# Which part of an interatomic interaction is kinetic, and which is potential?

## Question

At the equilibrium distance of a diatomic molecule, the virial theorem says that the electrons have more kinetic energy than in the separated atoms, so the binding comes from a drop in potential energy. What happens away from the minimum? Suppose I know nothing but the interaction energy, say an attractive tail $-C/R^n$ or a repulsive wall $Ae^{-bR}$. Can I split it into a kinetic and a potential part?

The case that bothers me is the dispersion attraction between two hydrogen atoms. It is produced by a Coulomb coupling, so I expected the potential energy to fall, yet for $n=6$ I get a potential energy that *rises*. Is that sign right, and how does it join on to the signs at the bond length?

## Answer

Your sign is right. For a system held together by Coulomb forces, the energy curve and its slope fix both parts. An $R^{-6}$ attraction lowers the kinetic energy and raises the potential energy, a steep repulsion does the opposite, and on a bound curve with such a tail the kinetic part changes sign outside the minimum.

### 1. Premises and conventions

I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in bohr ($a_0$) and energies in hartree ($E_h$). A prime means $d/dR$.

**Premise 1.** Two point nuclei of charges $Z_A$ and $Z_B$ are held fixed at $\mathbf R_A=0$ and $\mathbf R_B=R\,\mathbf e_z$. The $N$ electrons are nonrelativistic, all forces are Coulomb forces, and there is no external field. The Hamiltonian is $\hat H=\hat T+\hat V$, with

$$\hat T=-\frac12\sum_i\nabla_i^2,$$

$$\hat V=-\sum_i\left(\frac{Z_A}{|\mathbf r_i-\mathbf R_A|}+\frac{Z_B}{|\mathbf r_i-\mathbf R_B|}\right)+\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}+\frac{Z_AZ_B}{R}.$$

Thus "kinetic energy" means that of the electrons, and "potential energy" includes the repulsion of the nuclei.

**Premise 2.** The state $\psi_R$ is a normalised bound eigenstate of $\hat H$, followed along a branch on which the state and its energy $E(R)$ are continuously differentiable in $R$. I write $T=\langle\hat T\rangle$ and $V=\langle\hat V\rangle$, so that $E=T+V$.

**Premise 3.** As $R\to\infty$, $E(R)$ tends to the summed energy $E_\infty$ of two isolated fragments, atoms or ions, each in a bound eigenstate. Their summed kinetic and potential energies are $T_\infty$ and $V_\infty$.

All changes are measured from these fragments:

$$\Delta E=E-E_\infty,\qquad \Delta T=T-T_\infty,\qquad \Delta V=V-V_\infty.$$

The force along increasing $R$ is $-\Delta E'$, so a positive slope means attraction.

### 2. The virial theorem at fixed nuclei

Measure the electron positions in units of the nuclear distance, $\mathbf r_i=R\,\mathbf q_i$, and define

$$\phi_R(\mathbf q_1,\dots,\mathbf q_N)=R^{3N/2}\,\psi_R(R\mathbf q_1,\dots,R\mathbf q_N).$$

The prefactor compensates the change of volume element, so $\phi_R$ is normalised in the new variables. In these variables the nuclei sit at $0$ and $\mathbf e_z$, whatever $R$ is. Each Laplacian acquires a factor $R^{-2}$, and each Coulomb term, the nuclear repulsion included, acquires a factor $R^{-1}$. Hence

$$\hat H=\frac{\hat t}{R^2}+\frac{\hat v}{R},\qquad T=\frac{\langle\hat t\rangle}{R^2},\qquad V=\frac{\langle\hat v\rangle}{R},\tag{1}$$

where the operators $\hat t$ and $\hat v$ do not contain $R$.

Now differentiate $E=\langle\phi_R|\hat H|\phi_R\rangle$. Since $\hat H$ is Hermitian and $\hat H\phi_R=E\phi_R$, the two terms with a derivative of the state combine into a derivative of the norm:

$$E'=\Big\langle\phi_R\Big|\frac{\partial\hat H}{\partial R}\Big|\phi_R\Big\rangle+E\,\frac{d}{dR}\langle\phi_R|\phi_R\rangle.$$

The norm is constant, so the last term vanishes, which is the Hellmann–Feynman theorem. Inserting (1) gives $E'=-2\langle\hat t\rangle/R^3-\langle\hat v\rangle/R^2$, and multiplication by $R$ gives

$$2T+V=-R\,E'.\tag{2}$$

For an isolated fragment, repeat the argument with an arbitrary length $L$ in place of $R$, scaling about its nucleus. The Hamiltonian again takes the form (1). Its eigenvalue cannot depend on $L$, because $L$ is just a choice of coordinates, so the right side of (2) is zero. Adding the two fragments,

$$2T_\infty+V_\infty=0.\tag{3}$$

### 3. Splitting the curve

Subtract (3) from (2), and note that $E'=\Delta E'$ because $E_\infty$ is a constant. Together with the definition of the energy, this gives two linear equations for two unknowns:

$$\Delta T+\Delta V=\Delta E,\qquad 2\,\Delta T+\Delta V=-R\,\Delta E'.\tag{4}$$

The second minus the first gives $\Delta T$, and twice the first minus the second gives $\Delta V$:

$$\Delta T=-\Delta E-R\,\Delta E'=-\frac{d}{dR}\big(R\,\Delta E\big),\tag{5}$$

$$\Delta V=2\,\Delta E+R\,\Delta E'=\frac1R\frac{d}{dR}\big(R^2\Delta E\big).\tag{6}$$

These relations are linear in $\Delta E$, so a curve written as a sum of terms can be split term by term. They are also local: the value and slope at one distance determine the split at that distance.

Wherever $\Delta E\neq0$, define the steepness

$$s(R)=-\frac{R\,\Delta E'}{\Delta E}=-\frac{d\ln|\Delta E|}{d\ln R}.$$

Then (5) and (6) become

$$\Delta T=(s-1)\,\Delta E,\qquad \Delta V=(2-s)\,\Delta E.\tag{7}$$

For $s<1$ the potential part has the sign of $\Delta E$ and the kinetic part opposes it. For $1<s<2$ both parts have the sign of $\Delta E$. For $s>2$ the kinetic part has the sign of $\Delta E$ and the potential part opposes it.

### 4. An inverse-power attraction

Let $\Delta E=-C/R^n$ with constants $C>0$ and $n>0$. Then $R\,\Delta E'=nC/R^n$, so $s=n$. Equation (5) gives $\Delta T=C/R^n-nC/R^n$, and (6) gives $\Delta V=-2C/R^n+nC/R^n$. That is,

$$\boxed{\Delta T=-(n-1)\frac{C}{R^n},\qquad \Delta V=(n-2)\frac{C}{R^n}.}\tag{8}$$

A term with $n=1$ is entirely potential, and a term with $n=2$ is entirely kinetic. For every $n>2$ the potential energy rises as the fragments approach, and the attraction results from a larger fall in kinetic energy.

If the power law is the leading term of a longer expression, its remainder needs a premise, because (5) and (6) contain a derivative. I say that a curve *has a tail of order* $n$ when

$$\Delta E=-\frac{C}{R^n}+\rho(R),\qquad R^n\rho\to0,\qquad R^{n+1}\rho'\to0\quad(R\to\infty).\tag{9}$$

The remainder adds $-\rho-R\rho'$ to $\Delta T$ and $2\rho+R\rho'$ to $\Delta V$. By (9), both additions vanish faster than $R^{-n}$. Equation (8) then gives the terms of order $R^{-n}$, and $s\to n$ at long range.

### 5. An exponential repulsion

Let $\Delta E=Ae^{-bR}$ on some interval of $R$, with constants $A>0$ and $b>0$. On that interval $R\,\Delta E'=-bR\,\Delta E$, so $s=bR$, and (7) gives

$$\boxed{\Delta T=(bR-1)\,\Delta E,\qquad \Delta V=(2-bR)\,\Delta E.}\tag{10}$$

Since $\Delta E>0$, the signs depend on which values of $bR$ the interval covers:

| Range | $\Delta T$ | $\Delta V$ |
|---|---|---|
| $bR<1$ | negative | positive |
| $1<bR<2$ | positive | positive |
| $bR>2$ | positive | negative |

For $bR>2$ the atoms repel although their total Coulomb energy is *lower* than at infinite separation. The kinetic increase exceeds the whole repulsion, since $\Delta T/\Delta E=bR-1>1$.

The algebra leading to (10) does not use the sign of $A$. An attractive exponential, with $A<0$, therefore has $\Delta T<0$ and $\Delta V>0$ for $bR>2$, the same signs as a power-law attraction with $n>2$.

### 6. A bound curve: the sign change lies outside the minimum

Describe a covalent bond by a curve with three properties. It has a minimum at $R_e$, where $\Delta E=-D_e<0$. It stays negative for all $R\ge R_e$. It has a tail of order $n>2$ in the sense of (9).

At the minimum $\Delta E'=0$, so (5) and (6) give the result you started from:

$$\Delta T(R_e)=+D_e,\qquad \Delta V(R_e)=-2D_e.$$

At long range (8) gives the opposite signs, $\Delta T<0$ and $\Delta V>0$. Both functions are continuous by Premise 2, so the intermediate value theorem requires each of them to change sign at least once beyond $R_e$.

The steepness fixes the order of the first zeros. It is continuous for $R\ge R_e$, because $\Delta E$ does not vanish there, and it runs from $s(R_e)=0$ to the limit $n>2$. It must therefore reach 1 before it first reaches 2. By (7), these two points are the first zero $R_T$ of $\Delta T$ and the first zero $R_V$ of $\Delta V$ beyond the minimum, so

$$\boxed{R_e<R_T<R_V.}\tag{11}$$

Equation (5) also yields a sum rule. Its right side is a total derivative, and $R\,\Delta E\to0$ at infinity for such a tail, so

$$\int_{R_e}^\infty\Delta T\,dR=-\Big[R\,\Delta E\Big]_{R_e}^{\infty}=-R_eD_e.\tag{12}$$

Outside the minimum, the negative area under $\Delta T(R)$ thus exceeds the positive area by $R_eD_e$.

For an explicit case, take the model curve

$$\Delta E=\frac{D_e}{m-n}\left(n\,x^m-m\,x^n\right),\qquad x=\frac{R_e}{R},\qquad m>n>2,$$

which has all three properties. Applying (7) to each power separately, with $s=m$ and $s=n$, gives

$$\Delta T=\frac{D_e}{m-n}\left[n(m-1)x^m-m(n-1)x^n\right],$$

$$\Delta V=\frac{D_e}{m-n}\left[m(n-2)x^n-n(m-2)x^m\right].$$

Each bracket has a single zero at finite $R$, located at

$$\left(\frac{R_T}{R_e}\right)^{m-n}=1+\frac{m-n}{m(n-1)},\qquad \left(\frac{R_V}{R_e}\right)^{m-n}=1+\frac{2(m-n)}{m(n-2)}.$$

Both right sides exceed 1 and the second exceeds the first, in agreement with (11). Coming in from infinity on this curve, the binding is first kinetic ($R>R_V$), then shared ($R_T<R<R_V$), and finally potential ($R_e\le R<R_T$).

The kinetic and potential parts exchange signs just outside the minimum, as the plot of $\Delta E$, $\Delta T$ and $\Delta V$ for the model curve with $m=12$ and $n=6$ shows. Both are negative only in the narrow interval between $R_T$ = 1.016 $R_e$ and $R_V$ = 1.038 $R_e$. Farther out, the attraction is what remains of a fall in kinetic energy after a smaller rise in potential energy.

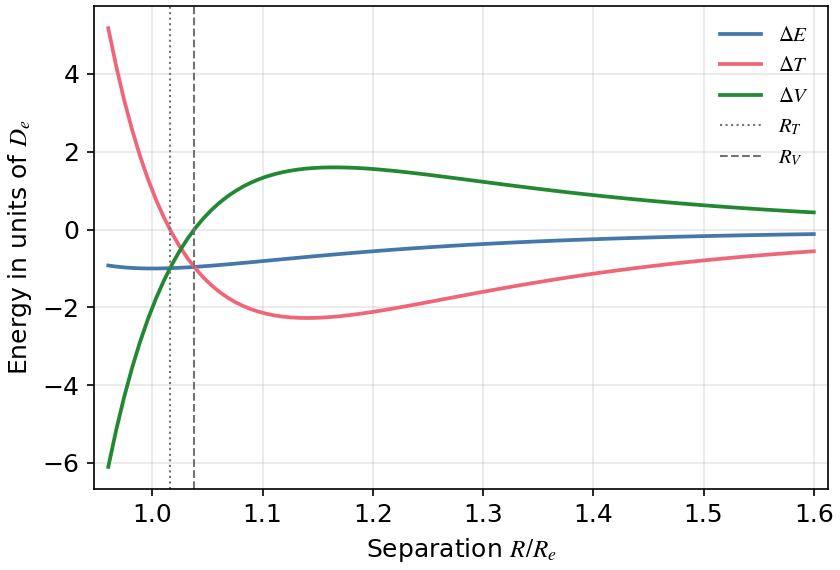

The proof of (11) made no use of electron sharing. Any well with the three stated properties, covalent or not, has the same signs of $\Delta T$ and $\Delta V$ at the minimum and at long range, and their first zeros beyond the minimum obey (11).

### 7. Why a Coulomb attraction can raise the potential energy

Take two ground-state hydrogen atoms. Assign electron 1 to nucleus $A$ and electron 2 to nucleus $B$, leaving out exchange, and now measure $\mathbf r_1$ and $\mathbf r_2$ from their own nuclei. With $\mathbf R=R\,\mathbf e_z$, the coupling between the atoms is

$$\frac1R+\frac1{|\mathbf R+\mathbf r_2-\mathbf r_1|}-\frac1{|\mathbf R-\mathbf r_1|}-\frac1{|\mathbf R+\mathbf r_2|}.$$

In its expansion in powers of $1/R$, the terms in $R^{-1}$ and $R^{-2}$ cancel, and the first that survives is the dipole–dipole operator

$$\hat W=\frac{x_1x_2+y_1y_2-2z_1z_2}{R^3}.$$

The model of this section is $\hat H=\hat T+\hat U+\hat W$, with $\hat U=-1/r_1-1/r_2$ the attraction of each electron to its own nucleus. It is treated by perturbation theory through second order in $\hat W$.

The unperturbed state $|0\rangle$ has energy $E_0=-1$, made up of $T_\infty=1$ and $V_\infty=-2$. The first-order shift vanishes, because a $1s$ atom has no mean dipole moment. The second-order shift is

$$\Delta E=-\sum_{k\ne0}\frac{|\langle k|\hat W|0\rangle|^2}{E_k-E_0}=-\frac{C}{R^6},$$

where the sum includes the continuum. All denominators are positive and $\hat W^2$ scales as $R^{-6}$, so $C$ is a positive constant and $n=6$.

To obtain the three energy contributions separately, attach a positive coefficient to each:

$$\hat H(\lambda,\mu,\nu)=\lambda\hat T+\mu\hat U+\nu\hat W.$$

Substitute $\mathbf r_i=(\lambda/\mu)\,\mathbf u_i$ at fixed $R$. This multiplies $\hat T$ by $(\mu/\lambda)^2$, $\hat U$ by $\mu/\lambda$ and $\hat W$ by $(\lambda/\mu)^2$. With the operators written in the new variables,

$$\hat H(\lambda,\mu,\nu)=\frac{\mu^2}{\lambda}\left[\hat T+\hat U+\frac{\nu\lambda^3}{\mu^4}\,\hat W\right].$$

The bracket is the original problem with a rescaled coupling, and its second-order shift is multiplied by the square of the rescaling factor. Through second order, therefore,

$$E(\lambda,\mu,\nu)=-\frac{\mu^2}{\lambda}-\frac{\nu^2\lambda^5}{\mu^6}\,\frac{C}{R^6}.\tag{13}$$

The Hellmann–Feynman theorem, applied order by order, says that the derivatives of (13) with respect to $\lambda$, $\mu$ and $\nu$ at $\lambda=\mu=\nu=1$ are the expectation values of $\hat T$, $\hat U$ and $\hat W$. Subtracting the values for the separated atoms leaves

$$\Delta T=-\frac{5C}{R^6},\qquad \Delta U=+\frac{6C}{R^6},\qquad \langle\hat W\rangle=-\frac{2C}{R^6}.\tag{14}$$

Hence $\Delta V=\Delta U+\langle\hat W\rangle=4C/R^6$. This reproduces (8) for $n=6$ without using (2).

Equation (14) settles your puzzle. The Coulomb energy *between* the atoms does fall, by twice the binding energy. The Coulomb energy *within* the atoms rises by three times as much as that fall. Since the two atoms are equivalent, each electron has

$$\left\langle\frac1{r}\right\rangle=1-\frac{3C}{R^6},$$

so by this measure each atom expands. The distortion costs the pair an internal energy $\Delta T+\Delta U=C/R^6$, and the coupling returns $2C/R^6$, leaving the net attraction $-C/R^6$.

### 8. Numerical illustration: H + H

Take the dispersion model of section 7 with an assumed coefficient $C$ = 6.50 $E_h\,a_0^6$, at a separation $R$ = 10 $a_0$, which is 0.529 nm. Equations (8) and (14) give these values for the model:

| Quantity | In units of $C/R^6$ | In $E_h$ | In meV |
|---|---|---|---|
| Interaction energy $\Delta E$ | $-1$ | −6.50 × 10⁻⁶ | −0.177 |
| Kinetic part $\Delta T$ | $-5$ | −3.25 × 10⁻⁵ | −0.884 |
| Potential part $\Delta V$ | $+4$ | 2.60 × 10⁻⁵ | 0.707 |
| Share of $\Delta V$ within the atoms, $\Delta U$ | $+6$ | 3.90 × 10⁻⁵ | 1.06 |
| Share of $\Delta V$ between the atoms, $\langle\hat W\rangle$ | $-2$ | −1.30 × 10⁻⁵ | −0.354 |

At this distance the potential energy of the model pair has risen by 0.707 meV and its kinetic energy has fallen by 0.884 meV, so the pair lies 0.177 meV below the separated atoms.